# Appendix A. Rayleigh–Ritz projection and Hylleraas–Undheim–MacDonald interlacing

## A.1 Conventions and statement

Let $H$ be a Hermitian operator on a space $W$ of finite dimension $n$, with an inner product antilinear in its first argument. Its eigenvalues, counted with multiplicity, are $E_1\le\dots\le E_n$, with orthonormal eigenvectors $v_1,\dots,v_n$. Linearly independent vectors $\phi_1,\dots,\phi_m$ span a subspace $V_m$ with orthogonal projector $P_m$.

A Ritz pair consists of a number $\theta$ and a nonzero vector $y=\sum_k c_k\phi_k$ whose residual $Hy-\theta y$ is orthogonal to $V_m$. Taking the inner product with each $\phi_j$ gives

$$\mathbf H\mathbf c=\theta\,\mathbf S\mathbf c,\qquad H_{jk}=\langle\phi_j,H\phi_k\rangle,\qquad S_{jk}=\langle\phi_j,\phi_k\rangle. \tag{A.1}$$

The same condition reads $P_mHy=\theta y$. The Ritz values $\theta_1^{(m)}\le\dots\le\theta_m^{(m)}$ are therefore the eigenvalues of the compression $H_m=P_mH|_{V_m}$. This operator is Hermitian on $V_m$, so the Ritz vectors can be chosen to satisfy

$$\langle y_j,y_k\rangle=\delta_{jk},\qquad \langle y_j,Hy_k\rangle=\theta_k^{(m)}\delta_{jk}. \tag{A.2}$$

Two statements are to be proved for $1\le i\le m$. The Ritz values obey the bounds

$$E_i\le\theta_i^{(m)}\le E_{n-m+i}, \tag{A.3}$$

and, if one independent vector is added so that $V_m\subset V_{m+1}$, they interlace:

$$\theta_i^{(m+1)}\le\theta_i^{(m)}\le\theta_{i+1}^{(m+1)}. \tag{A.4}$$

## A.2 First derivation: counting dimensions

For $x\ne0$ define the Rayleigh quotient $\rho(x)=\langle x,Hx\rangle/\langle x,x\rangle$. Expand a vector of $W$ as $x=\sum_k\xi_kv_k$, and a vector of $V_m$ as $x=\sum_k\eta_ky_k$. Orthonormality and (A.2) give, respectively,

$$\rho(x)=\frac{\sum_k|\xi_k|^2E_k}{\sum_k|\xi_k|^2},\qquad \rho(x)=\frac{\sum_k|\eta_k|^2\theta_k^{(m)}}{\sum_k|\eta_k|^2}. \tag{A.5}$$

Both are means with non-negative weights, so $\rho(x)$ lies between the smallest and the largest value present in either expansion. Moreover, two subspaces $Y$ and $U$ of $W$ satisfy

$$\dim(Y\cap U)=\dim Y+\dim U-\dim(Y+U)\ge\dim Y+\dim U-n.$$

They thus share a nonzero vector whenever their dimensions add up to $n+1$.

**Lower bound.** Take $Y=\operatorname{span}(y_1,\dots,y_i)$ and $U=\operatorname{span}(v_i,\dots,v_n)$, of dimensions $i$ and $n-i+1$. For a common nonzero vector $x$, membership of $U$ gives $\rho(x)\ge E_i$ and membership of $Y$ gives $\rho(x)\le\theta_i^{(m)}$. Hence $E_i\le\theta_i^{(m)}$.

**Upper bound.** Take $Y=\operatorname{span}(y_i,\dots,y_m)$ and $U=\operatorname{span}(v_1,\dots,v_{n-m+i})$, of dimensions $m-i+1$ and $n-m+i$. These again add up to $n+1$, and a common nonzero vector obeys

$$\theta_i^{(m)}\le\rho(x)\le E_{n-m+i}.$$

This completes (A.3).

**Interlacing.** For nested subspaces $P_mP_{m+1}=P_m$, so $H_m$ is also the compression of $H_{m+1}$ to $V_m$. Apply (A.3) with $V_{m+1}$ in place of $W$ and $H_{m+1}$ in place of $H$. Then $n$ becomes $m+1$, $E_k$ becomes $\theta_k^{(m+1)}$, and the index $n-m+i$ becomes $i+1$. The result is (A.4).

## A.3 Second derivation: zeros of the secular function

Write $\theta_k$ for $\theta_k^{(m)}$, and let $q$ be the normalised vector $(1-P_m)\phi_{m+1}$. In the orthonormal basis $y_1,\dots,y_m,q$, the compression $H_{m+1}$ is the bordered matrix

$$B=\begin{pmatrix}\Theta&\mathbf b\\ \mathbf b^\dagger&a\end{pmatrix},\qquad b_k=\langle y_k,Hq\rangle,\qquad a=\langle q,Hq\rangle, \tag{A.6}$$

where $\Theta=\operatorname{diag}(\theta_1,\dots,\theta_m)$. For $\lambda$ different from every $\theta_k$, add $b_k^*/(\lambda-\theta_k)$ times row $k$ of $\lambda-B$ to the last row, for each $k$. The matrix becomes triangular, and

$$\det(\lambda-B)=f(\lambda)\prod_{k=1}^m(\lambda-\theta_k),\qquad f(\lambda)=\lambda-a-\sum_{k=1}^m\frac{|b_k|^2}{\lambda-\theta_k}. \tag{A.7}$$

**Distinct values, nonzero couplings.** Suppose first that the $\theta_k$ are distinct and that no $b_k$ vanishes. The $m$ poles of $f$ cut the real axis into $m+1$ open intervals, on each of which

$$f'(\lambda)=1+\sum_{k=1}^m\frac{|b_k|^2}{(\lambda-\theta_k)^2}>0.$$

The function tends to $+\infty$ just below each pole and to $-\infty$ just above it, and $f\to\pm\infty$ as $\lambda\to\pm\infty$. Each interval therefore contains one zero. These $m+1$ zeros exhaust the eigenvalues of $B$, so

$$\theta_1^{(m+1)}<\theta_1<\theta_2^{(m+1)}<\dots<\theta_m<\theta_{m+1}^{(m+1)}.$$

**General case.** Within each degenerate eigenspace of $\Theta$, rotate the Ritz vectors unitarily so that at most one has a nonzero coupling to $q$. Every vector with $b_k=0$ is then an eigenvector of $B$ with unchanged eigenvalue. The remaining $p$ vectors have distinct Ritz values and nonzero couplings. Together with $q$ they form a block whose $p+1$ eigenvalues strictly interlace those $p$ values; for $p=0$ the block is the number $a$.

Let $N_m(\lambda)$ count the Ritz values of $V_m$ that do not exceed $\lambda$. The decoupled values contribute equally to $N_m$ and $N_{m+1}$, while the coupled block contributes either equally or one more to $N_{m+1}$. Thus

$$N_m(\lambda)\le N_{m+1}(\lambda)\le N_m(\lambda)+1. \tag{A.8}$$

At $\lambda=\theta_i^{(m)}$ the left inequality gives $N_{m+1}\ge i$, so $\theta_i^{(m+1)}\le\theta_i^{(m)}$. At $\lambda=\theta_{i+1}^{(m+1)}$ the right inequality gives $N_m\ge i$, so $\theta_i^{(m)}\le\theta_{i+1}^{(m+1)}$. This proves (A.4).

**Bounds.** Add vectors one at a time to obtain a chain $V_m\subset\dots\subset V_n=W$, for which $\theta_k^{(n)}=E_k$. Using each half of (A.4) $n-m$ times gives (A.3):

$$E_i=\theta_i^{(n)}\le\dots\le\theta_i^{(m+1)}\le\theta_i^{(m)}\le\theta_{i+1}^{(m+1)}\le\dots\le\theta_{i+n-m}^{(n)}=E_{n-m+i}.$$

**Krylov and Davidson steps.** The Krylov spaces $\operatorname{span}(\phi_1,H\phi_1,\dots,H^{m-1}\phi_1)$ are nested, so (A.4) holds as long as their dimension grows. For a Davidson step, introduce the residual $R_k=Hy_k-\theta_ky_k$. Since $q$ is orthogonal to $y_k$, the coupling is $b_k=\langle R_k,q\rangle$. Suppose $R_1\ne0$ and add $d=KR_1$, with a Hermitian positive definite preconditioner $K$. Then $\langle R_1,d\rangle>0$, so $d$ lies outside $V_m$ and

$$b_1=\frac{\langle R_1,KR_1\rangle}{\|(1-P_m)d\|}>0.$$

The function $f$ has a pole at $\theta_1$ and a zero below it: the lowest Ritz value falls strictly.

## A.4 Singlet S states of Li⁺

In atomic units, take the nonrelativistic Hamiltonian with a fixed point nucleus of charge $Z$ = 3,

$$\hat H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac Z{r_1}-\frac Z{r_2}+\frac1{r_{12}}.$$

The spatial function of a singlet S state depends on $s=r_1+r_2$, $t=r_1-r_2$ and $u=r_{12}$, and is even in $t$. Up to a constant that cancels in (A.1), the volume element is $w\,ds\,du\,dt$ with $w=u(s^2-t^2)$, on the region $0\le t\le u\le s<\infty$. For real $\psi$, the chain rule applied to the kinetic energy density $\tfrac12(|\nabla_1\psi|^2+|\nabla_2\psi|^2)$ gives the energy form

$$h[\psi]=\int\Big\{w(\psi_s^2+\psi_t^2+\psi_u^2)+2\psi_u\big[s(u^2-t^2)\psi_s+t(s^2-u^2)\psi_t\big]-(4Zsu-s^2+t^2)\psi^2\Big\}\,ds\,du\,dt, \tag{A.9}$$

where subscripts denote partial derivatives. The matrices are $H_{jk}=\tfrac14\big(h[\phi_j+\phi_k]-h[\phi_j-\phi_k]\big)$ and $S_{jk}=\int w\,\phi_j\phi_k\,ds\,du\,dt$.

Choose the Hylleraas functions $\phi_1,\dots,\phi_6$ as $e^{-\zeta s}$ times $1,\ s,\ t^2,\ u,\ s^2,\ u^2$, in this order, with the assumed exponent $\zeta$ = 2. Integrating over $t$, $u$ and $s$ in turn reduces each matrix element to terms of the form

$$\int e^{-2\zeta s}s^\alpha t^\beta u^\gamma\,ds\,du\,dt=\frac{(\alpha+\beta+\gamma+2)!}{(\beta+1)(\beta+\gamma+2)(2\zeta)^{\alpha+\beta+\gamma+3}}. \tag{A.10}$$

In particular, the first function alone gives

$$\theta_1^{(1)}=\zeta^2-2Z\zeta+\tfrac58\zeta. \tag{A.11}$$

Take $W=V_6$, and let $H$ be the operator on $W$ defined by these matrix elements. Solving (A.1) for the first $m$ functions gives the following Ritz values of this model, in hartree. The last row is $E_1,\dots,E_6$.

| $m$ | $i=1$ | $i=2$ | $i=3$ | $i=4$ | $i=5$ | $i=6$ |
|---|---|---|---|---|---|---|
| 1 | -6.7500 | | | | | |
| 2 | -7.1597 | -3.6736 | | | | |
| 3 | -7.1866 | -4.8092 | -0.8971 | | | |
| 4 | -7.2087 | -4.8117 | -1.0952 | 0.8396 | | |
| 5 | -7.2561 | -4.8194 | -1.4102 | -1.0906 | 0.8943 | |
| 6 | -7.2665 | -4.8397 | -1.4951 | -1.2605 | -1.0144 | 6.0783 |

Each entry of the first five rows lies between the entry below it and the entry below and to the right, as (A.4) requires. For $m=4$ and $i=2$, (A.3) places $\theta_2^{(4)}$ between $E_2$ and $E_4$.

In the step from $m=2$ to $m=3$, the border of (A.6) is $a$ = -2.0595, $|b_1|$ = 0.3368 and $|b_2|$ = 1.7825 hartree. The zeros of $f$ are -7.1866, -4.8092 and -0.8971 hartree, which reproduce the third row.

## A.5 What each route assumes

**Shared premises.** Both routes use Hermiticity, orthogonal projection, and linear independence of the basis, which makes $\mathbf S$ positive definite. For (A.4) both require the same operator on nested subspaces, which the example secures by holding $\zeta$ fixed. Without nesting, a larger basis can give a higher value: (A.11) has its minimum, -7.2227 hartree, at $\zeta=Z-\tfrac5{16}$, and this lies below the two-function value of -7.1597 hartree in the table.

**The first route** uses the spectral decompositions of both $H$ and $H_m$, the mean-value property (A.5) and a count of dimensions. It obtains (A.3) for a single subspace and deduces (A.4) from it.

Its lower bound extends to the self-adjoint operator $\hat H$, which is bounded below, provided the basis functions have finite norm and kinetic energy. Let $L$ be the spectral subspace of $\hat H$ for $(-\infty,\theta_i^{(m)}]$ in the singlet S sector. If $\dim L<i$, some nonzero $x\in\operatorname{span}(y_1,\dots,y_i)$ is orthogonal to $L$. Then $\rho(x)>\theta_i^{(m)}$, in contradiction with (A.5), so $\dim L\ge i$. By the Hunziker–van Winter–Zhislin theorem, the spectrum below the threshold $-Z^2/2$ = -4.5 hartree consists of isolated eigenvalues $\varepsilon_1\le\varepsilon_2\le\cdots$ of finite multiplicity. Hence

$$\theta_i^{(m)}<-Z^2/2\quad\Longrightarrow\quad\varepsilon_i\le\theta_i^{(m)}.$$

From $m=3$ onward, two tabulated values lie below the threshold. The Hamiltonian therefore has at least two bound singlet S states, with upper bounds of -7.2665 and -4.8397 hartree.

The upper half of (A.3) rests on finite $n$ and refers to the eigenvalues in $W$. For $\hat H$ there is no basis-independent ceiling, because (A.11) grows without limit with $\zeta$.

**The second route** uses the Ritz pairs of $V_m$, the border $(a,\mathbf b)$ and the intermediate value theorem, without the eigenvectors of $H$. Hermiticity supplies real poles and the non-negative numerators $|b_k|^2$ that make $f$ increasing. The proof of (A.4) takes place within $V_{m+1}$, so it applies directly to the matrices of $\hat H$. The passage to (A.3) needs a chain that reaches $W$ in finitely many steps.

This route also yields the new Ritz values as zeros of $f$, and it gives strict interlacing under the further premises of distinct $\theta_k$ and nonzero $b_k$. The Hylleraas basis itself contains a case of vanishing coupling. Since $\phi_2=-\partial\phi_1/\partial\zeta$, the coupling $b_1$ in the step from one function to two is proportional to the derivative of (A.11) with respect to $\zeta$. At $\zeta=Z-\tfrac5{16}$ it vanishes, $\theta_1^{(1)}$ remains a Ritz value of $V_2$, and one of the inequalities (A.4) becomes an equality.

The Ritz values of $V_1$ and $V_2$ are plotted against the common exponent $\zeta$, with $Z$ = 3 held fixed. At every $\zeta$ the one-function value $\theta_1^{(1)}$ lies between $\theta_1^{(2)}$ and $\theta_2^{(2)}$, as (A.4) requires. It touches the lower curve at its own minimum, $\zeta=Z-\tfrac5{16}$, where $b_1$ vanishes; on either side the interlacing is strict.

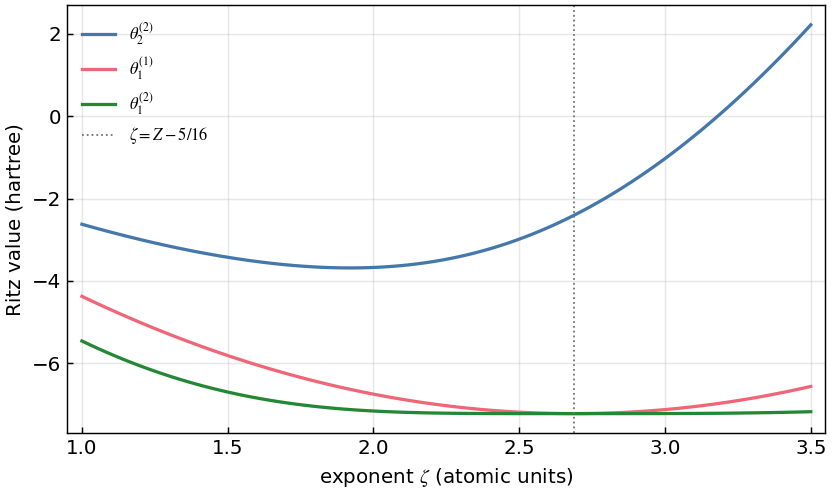

